## Linewidth of a quantum-dot DFB laser on silicon

**Lecturer:** The problem concerns a model quantum-dot distributed-feedback (DFB) laser on a silicon photonic chip. It runs in one mode, well above threshold, and emits equal powers from its two ends.

- Vacuum wavelength: $\lambda$ = 1310 nm
- Total output from both ends: $P$ = 10 mW
- Assumed group index: $n_g$ = 3.6
- Assumed internal loss: $\alpha_i$ = 3 cm⁻¹
- Assumed out-coupling loss: $\alpha_m$ = 12 cm⁻¹
- Assumed spontaneous-emission factor: $n_{sp}$ = 1.5
- Assumed linewidth enhancement factor: $\alpha_H$ = 1

Both losses are power coefficients per unit length. The linewidth $\Delta\nu$ is the full width at half maximum of the optical power spectrum, in ordinary frequency.

(a) Derive $\Delta\nu$ for white spontaneous-emission noise and evaluate it.

(b) A detector at one end reads $P/2$. What formula holds in terms of that reading?

(c) Which $\alpha_m$ halves the linewidth if $P$ and all other data stay fixed?

**Student:** I object already. A DFB laser reflects along its whole grating. What is a mirror loss there?

**Lecturer:** Define it through the power that leaves. With $N$ photons in the mode, photons exit through both ends together at the rate $v_g\alpha_m N$, where $v_g=c/n_g$. Hence

$$P=h\nu\,v_g\alpha_m N .$$

The model describes the mode by this one number $N$ and includes no excess-noise factor from the grating.

### The noise source

**Student:** Then how many spontaneous photons enter the mode per second?

**Lecturer:** Let the dots emit into the mode at the rate $r_e(N+1)$ and absorb from it at the rate $r_aN$. The "1" is spontaneous emission, so its rate is $R=r_e$. The net stimulated rate per photon is $G=r_e-r_a=v_g g$, with $g$ the modal gain. Defining $n_{sp}=r_e/(r_e-r_a)$ gives

$$R=n_{sp}\,v_g g .$$

**Student:** And you'll now set gain equal to loss. But spontaneous emission feeds the mode too, so the gain must sit below the loss.

**Lecturer:** It does. With the loss rate $\gamma=v_g(\alpha_i+\alpha_m)$, the steady state obeys

$$0=(G-\gamma)N+n_{sp}G\quad\Rightarrow\quad G=\frac{\gamma}{1+n_{sp}/N}.$$

The photon number follows from the output power. First,

$h\nu=hc/\lambda$ = 1.52 × 10⁻¹⁹ J and $v_g=c/n_g$ = 8.33 × 10⁷ m/s.

Then

$N=P/(h\nu\,v_g\alpha_m)$ = (0.0100 W) / (1.52 × 10⁻¹⁹ J × 8.33 × 10⁷ m/s × 1200 m⁻¹) = 6.60 × 10⁵.

So $n_{sp}/N$ = 2.3 × 10⁻⁶. We drop this fraction and use $g=\alpha_i+\alpha_m$:

$R=n_{sp}v_g(\alpha_i+\alpha_m)$ = 1.5 × 8.33 × 10⁷ m/s × 1500 m⁻¹ = 1.87 × 10¹¹ s⁻¹.

### From kicks to phase

**Student:** The gain clamps the intensity. If a spontaneous photon changes the amplitude, the laser repairs it. Why should amplitude noise affect the linewidth at all?

**Lecturer:** Because the repair changes the phase. Write the field as $\beta(t)e^{+2\pi i\nu t}$, with $\beta=e^{\rho+i\varphi}$ and $|\beta|^2=N$. Between spontaneous events,

$$\frac{d\beta}{dt}=\frac{1+i\alpha_H}{2}(G-\gamma)\beta .$$

This equation fixes the sign convention: for positive $\alpha_H$, excess gain raises the frequency. Its real and imaginary parts are

$$\dot\rho=\tfrac12(G-\gamma),\qquad \dot\varphi=\tfrac{\alpha_H}{2}(G-\gamma)=\alpha_H\dot\rho .$$

Therefore $u=\varphi-\alpha_H\rho$ stays constant between events, whatever path the gain takes during the repair.

**Student:** So you follow $u$ and never solve for the carriers?

**Lecturer:** Yes. White noise enters here as independent events at the steady rate $R$, each adding a field of magnitude 1 at a random angle $\theta$ to $\beta$. The magnitude is right because the mean gain in photon number is one:

$$\left\langle|\sqrt N+e^{i\theta}|^2\right\rangle-N=\left\langle1+2\sqrt N\cos\theta\right\rangle=1 .$$

An event multiplies $\beta$ by $1+e^{i\theta}/\sqrt N$. To leading order in $1/\sqrt N$,

$$\delta\rho=\frac{\cos\theta}{\sqrt N},\qquad \delta\varphi=\frac{\sin\theta}{\sqrt N},\qquad \delta u=\frac{\sin\theta-\alpha_H\cos\theta}{\sqrt N}.$$

**Student:** The minus sign looks as if the two contributions could cancel.

**Lecturer:** They can in one event, but not in the mean square. Since $\langle\sin\theta\cos\theta\rangle=0$ and $\langle\sin^2\theta\rangle=\langle\cos^2\theta\rangle=\tfrac12$,

$$\langle\delta u\rangle=0,\qquad \langle\delta u^2\rangle=\frac{1+\alpha_H^2}{2N}.$$

The 1 comes from the direct phase kick. The $\alpha_H^2$ comes from the repair of the amplitude kick.

**Student:** But the spectrum depends on $\varphi$, not on your convenient $u$.

**Lecturer:** Their changes differ by $\alpha_H[\rho(t)-\rho(0)]$. Here the premise "well above threshold" enters: the relative fluctuations of $N$ are small, so this difference is small compared with one radian and does not accumulate. We drop it and use the mean $N$ in every kick. The changes in $u$, by contrast, add up from event to event.

### From phase to linewidth

**Student:** You have a random walk. Where does a width in hertz come from?

**Lecturer:** From the decay of coherence. The number $k$ of events in a time $t$ follows a Poisson distribution with mean $Rt$, and each event contributes a factor $q=\langle e^{i\delta u}\rangle$. Thus

$$C(t)=\sum_{k=0}^{\infty}e^{-Rt}\frac{(Rt)^k}{k!}q^k=e^{-Rt(1-q)} .$$

To leading order in $1/N$, $1-q=\langle\delta u^2\rangle/2$. Hence

$$C(t)=e^{-D|t|/2},\qquad D=R\langle\delta u^2\rangle=\frac{R(1+\alpha_H^2)}{2N}.$$

Here $D$ is the growth rate of the phase variance. At an offset $f$ from the line centre, the Fourier transform is

$$S(f)=\int_{-\infty}^{\infty}C(t)e^{-2\pi ift}\,dt=\frac{D}{(D/2)^2+(2\pi f)^2}.$$

**Student:** Half maximum is at $2\pi f=D/2$. So the width is $D/(4\pi)$.

**Lecturer:** That is the half width. The line extends equally far on the other side of its centre, so

$$\Delta\nu=2f=\frac{D}{2\pi}=\frac{R(1+\alpha_H^2)}{4\pi N}.$$

Insert $R=n_{sp}v_g(\alpha_i+\alpha_m)$ and $N=P/(h\nu v_g\alpha_m)$:

$$\boxed{\Delta\nu=\frac{h\nu\,v_g^2\,n_{sp}(\alpha_i+\alpha_m)\alpha_m(1+\alpha_H^2)}{4\pi P}}$$

This is the Schawlow–Townes–Henry linewidth, with $P$ the total output from both ends.

**Student:** Let me check the units before I trust it. The numerator has J × (m/s)² × m⁻² = J/s². Dividing by W = J/s leaves s⁻¹.

**Lecturer:** Correct. Now the numbers for part (a):

$D=R(1+\alpha_H^2)/(2N)$ = 1.87 × 10¹¹ s⁻¹ × 2 / (2 × 6.60 × 10⁵) = 2.84 × 10⁵ rad²/s,

$\Delta\nu=D/(2\pi)$ = **45.2 kHz**.

Radians are dimensionless, so the last unit is s⁻¹, written here in kilohertz.

**Student:** That rests on $\alpha_H$ being 1. Suppose it is merely near that value.

**Lecturer:** Differentiate the logarithm of the result:

$$\frac{d\ln\Delta\nu}{d\ln\alpha_H}=\frac{2\alpha_H^2}{1+\alpha_H^2}.$$

At our value this equals 1. To first order, a small fractional change in $\alpha_H$ gives the same fractional change in linewidth. Setting $\alpha_H=0$ would remove the repair term and leave 22.6 kHz.

### One end or both

**Student:** For part (b), my detector reads 5 mW at one end. I put that into the boxed formula and get 90.4 kHz. Your answer is half of mine.

**Lecturer:** You counted half of the output but kept an $\alpha_m$ that describes both ends. That gives you half the true photon number and twice the linewidth. For equal ends, call the reading $P_1=P/2$ and substitute $P=2P_1$:

$$\Delta\nu=\frac{h\nu\,v_g^2\,n_{sp}(\alpha_i+\alpha_m)\alpha_m(1+\alpha_H^2)}{8\pi P_1}.$$

With your reading, this returns 45.2 kHz, in agreement with part (a).

### Halving the linewidth

**Student:** Part (c) is quick. The formula contains $\alpha_m$, so I halve $\alpha_m$.

**Lecturer:** It contains $\alpha_m$ twice. Less out-coupling means more stored photons at the same $P$, and it also means less threshold gain, hence fewer spontaneous events. Your choice of 6 cm⁻¹ gives 13.6 kHz, which is below half of the original linewidth.

**Student:** Then I overshot. The new value $\alpha_m'$ must satisfy

$$\alpha_m'(\alpha_i+\alpha_m')=\tfrac12\alpha_m(\alpha_i+\alpha_m).$$

**Lecturer:** Solve the quadratic and keep the positive root:

$$\alpha_m'=\frac{-\alpha_i+\sqrt{\alpha_i^2+2\alpha_m(\alpha_i+\alpha_m)}}{2}.$$

The data give $\alpha_m'$ = **8.10 cm⁻¹**.

**Student:** I will test that by putting it back. The linewidth becomes 22.6 kHz, half of the value in part (a). The photon number rises to 9.77 × 10⁵.

The linewidth $\Delta\nu$ is plotted against the out-coupling loss, with $P$ = 10 mW, $\alpha_i$ = 3 cm⁻¹, $n_g$ = 3.6, $n_{sp}$ = 1.5 and $\alpha_H$ = 1 held fixed. The straight line is my first guess, a linewidth simply proportional to the out-coupling loss. As this loss is lowered from 12 cm⁻¹, the full formula drops faster than the line and reaches half the original linewidth already at $\alpha_m'$.

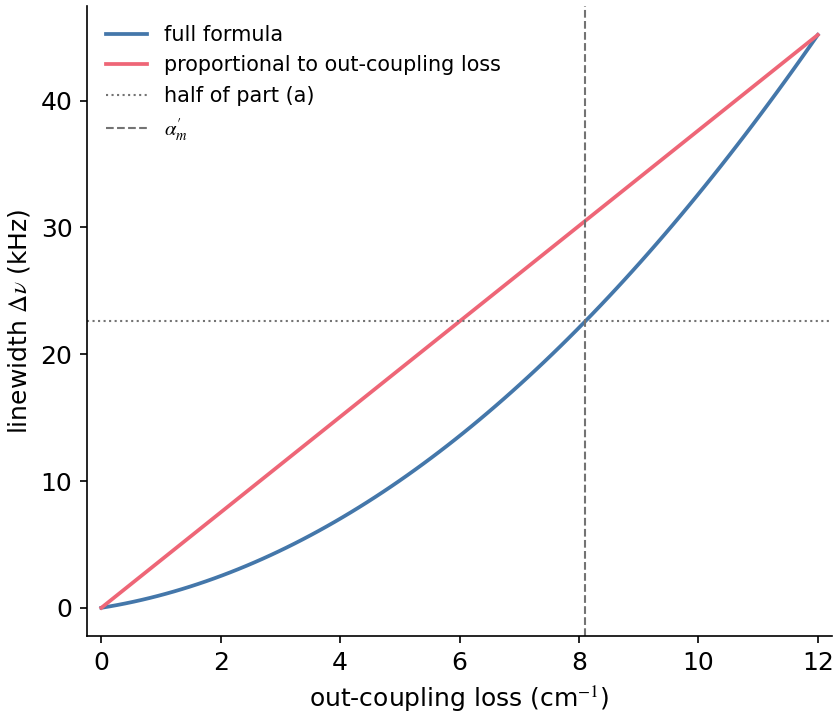

**Lecturer:** And the pump must be set to keep $P$ at 10 mW, because the problem holds the output fixed. The three answers for this model laser are:

- (a) $\Delta\nu$ = 45.2 kHz.
- (b) With the power $P_1$ from one of two equal ends, the denominator is $8\pi P_1$.
- (c) $\alpha_m'$ = 8.10 cm⁻¹ halves the linewidth at fixed total output.